Memory kernel from projection-free input by a Volterra equation

The memory kernel of a reduced equation of motion follows from the reduced propagator and its first two time derivatives through a linear Volterra equation. For an electron that tunnels between two traps of equal mean energy, next to one dipole that flips symmetrically and independently of the electron, the population difference and the coherence coupled to it obey a closed equation. The kernel of that equation has one nonzero element, a single decaying exponential.

1. General statement

A system and its environment obey ρ′ = −iL_tot ρ. A prime is a time derivative, and L_tot is a time-independent linear operator on a finite-dimensional space. For Hamiltonian motion L_tot = [H, ·]/ħ; classical jump terms may be added to it. The initial state is a product ρ_S ⊗ ρ_B with a fixed, normalised environment state ρ_B. For an operator X acting on joint states, define ⟨X⟩ by

    ⟨X⟩ρ_S = Tr_B[X(ρ_S ⊗ ρ_B)].

The reduced propagator is U(t) = ⟨exp(−iL_tot t)⟩. It is called projection-free because its exponent contains the full generator and no projector. With L = ⟨L_tot⟩, expanding the exponential gives

    U(0) = 1,   U′(0) = −iL,   U″(0) = −⟨L_tot²⟩.

The memory kernel K is defined by the generalized master equation

    U′(t) = −iL U(t) − ∫₀ᵗ K(s) U(t−s) ds.   (1)

Differentiate (1) with respect to t. The upper limit of the integral contributes K(t)U(0) = K(t), so

    K(t) = F(t) − ∫₀ᵗ K(s) U′(t−s) ds,   (2)
    F(t) = −U″(t) − iL U′(t).

The factors are matrices, with K to the left of U′. At t = 0 the integral vanishes and

    K(0) = ⟨L_tot²⟩ − ⟨L_tot⟩²,   (3)

the variance of the Liouvillian in the state ρ_B.

Equation (2) is a Volterra equation of the second kind. If ‖U′‖ ≤ B on [0, t], the n-th term of its iteration is bounded by (Bt)ⁿ/n! times the largest ‖F‖, so the series converges. The same bound, applied to the difference of two solutions, proves uniqueness. The kernel on [0, t] is therefore fixed by the input on that interval.

Conversely, (2) says that the difference between the two sides of (1) is constant in time, and U′(0) = −iL makes this constant zero. Integrated once, (1) is itself a Volterra equation with a unique solution. Now take an approximate input U that is twice continuously differentiable, with U(0) = 1 and L = iU′(0). Its full kernel, inserted in (1), returns that same input, errors included.

2. The model

An electron occupies a donor trap |1⟩ or an acceptor trap |2⟩ of equal mean energy in a model gate oxide. With Pauli matrices such that σ_z = |1⟩⟨1| − |2⟩⟨2|,

    H(t) = (ħ/2)[Ω σ_x + v ξ(t) σ_z].

Here ħΩ/2 is the tunnelling matrix element, and ξ = ±1 is the orientation of one classical dipole that sets the energy gap to ±ħv. Both orientations start with weight 1/2, and the dipole flips at the rate γ/2 in each direction. The correlation of ξ then decays as exp(−γt), which is Debye relaxation with the time τ = 1/γ. The parameters Ω, v and γ are positive.

In an Ehrenfest trajectory the electron follows the Schrödinger equation along a classical path of the environment, which in turn feels the electron's mean-field force. The model sets this force to zero, so the flips do not depend on the electron. The input U is the average over all paths ξ(t).

Along one path the Bloch vector obeys r′ = (Ω, 0, vξ) × r. Let r₊ and r₋ be the contributions to its average from paths with ξ = +1 and ξ = −1 at time t. Then

    r₊′ = (Ω, 0, v) × r₊ − (γ/2)(r₊ − r₋),
    r₋′ = (Ω, 0, −v) × r₋ + (γ/2)(r₊ − r₋).

Call y and z the corresponding components of r₊ + r₋, and q the x component of r₊ − r₋. These three form a closed set, decoupled from the other three components:

    y′ = −Ωz + vq,   z′ = Ωy,   q′ = −vy − γq.   (4)

The donor population is (1 + z)/2, and a product initial state has q(0) = 0. With matrices written row by row in the order (y, z, q),

    −iL_tot = [[0, −Ω, v], [Ω, 0, 0], [−v, 0, −γ]].

The average ⟨X⟩ is the upper left 2 × 2 block of X. Hence −iL = [[0, −Ω], [Ω, 0]], L² = diag(Ω², Ω²) and ⟨L_tot²⟩ = diag(Ω² + v², Ω²). Equation (3) predicts K(0) = diag(v², 0), where v² is the variance of the gap divided by ħ².

3. The input in closed form

A hat denotes the Laplace transform with variable p. Transforming (4) with q(0) = 0 gives

    Û(p) = [[p(p+γ), −Ω(p+γ)], [Ω(p+γ), p(p+γ) + v²]] / D(p),
    D(p) = p³ + γp² + (v² + Ω²)p + γΩ².

Let f(t) be the function whose transform is 1/D(p). It satisfies

    f‴ + γf″ + (v² + Ω²)f′ + γΩ²f = 0,

with f(0) = f′(0) = 0 and f″(0) = 1. In terms of f,

    U = [[f″ + γf′, −Ω(f′ + γf)], [Ω(f′ + γf), f″ + γf′ + v²f]].   (5)

Inserting (5) in the definition of F and using the differential equation for f gives

    F = v² [[f″, −Ωf′], [0, 0]].   (6)

4. Solving the Volterra equation

The transform of (2) is K̂ = F̂ − K̂(pÛ − 1), that is, K̂ pÛ = F̂. The first row of pÛ is p(p+γ)(p, −Ω)/D. The first row of F̂ is v²p(p, −Ω)/D, and its second row vanishes. The two first rows are proportional and Û is invertible, so K̂ = diag(v²/(p+γ), 0) and

    K(t) = diag(v² exp(−γt), 0).   (7)

The cubic D has cancelled, and the value at t = 0 agrees with (3).

Eliminating the environment directly gives a second derivation. The last equation of (4) integrates to

    q(t) = −v ∫₀ᵗ exp(−γs) y(t−s) ds.

Substituting this in the first equation of (4) produces (1) with the kernel (7). The result holds for all positive Ω, v and γ, given equal mean trap energies, symmetric flips independent of the electron, and the product initial state.

5. Numbers

Take the assumed model parameters ħΩ = 0.5 meV, ħv = 5 meV and τ = 0.1 ps. They give Ω = 0.760 ps⁻¹, v = 7.60 ps⁻¹ and K_yy(0) = 57.7 ps⁻².

For these values D has one real root and a complex pair, D(p) = (p + a)[(p + b)² + c²], with a = 0.101 ps⁻¹, b = 4.95 ps⁻¹ and c = 5.73 ps⁻¹. Partial fractions give

    f(t) = [exp(−at) − exp(−bt)(cos ct + ((b−a)/c) sin ct)] / [(b−a)² + c²].

The slowest term of the input decays in 1/a = 9.93 ps, which is 99.3 times the decay time of the kernel.

The table checks the yy element of (2). The convolution C(t) = ∫₀ᵗ K_yy(s) U′_yy(t−s) ds is evaluated by quadrature from (5) and (7). The element U_zz is z(t) for an electron that starts on the donor.

    t (ps)    U_zz    F_yy/v²    C/v²    (F_yy − C)/v²    exp(−γt)
    0.1    0.9972    0.221083    -0.146797    0.367879    0.367879
    0.2    0.9899    -0.144993    -0.280328    0.135335    0.135335
    0.4    0.9694    -0.182439    -0.200754    0.018316    0.018316
    0.8    0.9291    0.014339    0.014003    0.000335    0.000335

The last two columns agree. The source F_yy changes sign and contains the slow term exp(−at); the convolution removes both the oscillation and the slow term.

The gap between the source and the convolution closes steadily, although both swing through negative values, and this gap is the kernel. The figure shows F_yy/v², C/v² and exp(−γt) against time for ħΩ = 0.5 meV, ħv = 5 meV and τ = 0.1 ps. The points are the differences (F_yy − C)/v² from the table, which lie on the exponential.

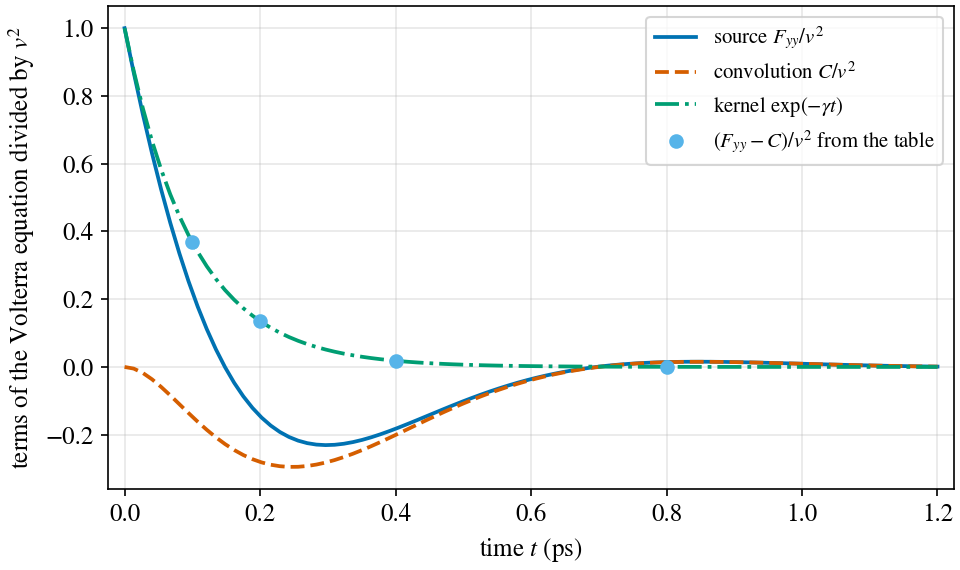

6. Slow transfer from a short input

The coefficients of D are positive and γ(v² + Ω²) > γΩ². By the Routh–Hurwitz criterion all its roots have negative real parts, so the donor population tends to 1/2. Define the transfer time as T = Û_zz(0), the integral of U_zz over all positive times.

For a kernel diag(κ(t), 0), the transform of (1) gives Û_zz = (p + κ̂)/(p² + pκ̂ + Ω²). Setting p = 0 and using (7),

    T = κ̂(0)/Ω² = v²/(γΩ²) = 10 ps.   (8)

By (6), F̂(0) = 0, so the whole of κ̂(0) = v²/γ comes from the convolution in (2).

If the input is known up to a time t_c, equation (2) supplies K up to t_c. Setting K to zero afterwards gives the transfer time

    T_c = T [1 − exp(−γt_c)],

provided the solution of (1) with the truncated kernel still decays. The poles of its transform are zeros of D(p) − v²p exp[−(p+γ)t_c]. For real ω,

    |D(iω)|² = γ²(ω² − Ω²)² + ω²(v² + Ω² − ω²)².

Keeping the second term for ω² ≤ Ω² + v²/2 and the first otherwise gives |D(iω)| ≥ mv²|ω|, with m = (1/2) min[1, γ/√(Ω² + v²/2)]. By Rouché's theorem, exp(−γt_c) < m is then sufficient for all poles to lie in the left half-plane, so that the solution decays.

For the parameters of section 5 and t_c = 0.5 ps this condition is met, and T_c = 9.93 ps, which is 0.674 % below T. At that time an electron started on the donor has reached an acceptor population of 0.0207, against the final value 1/2.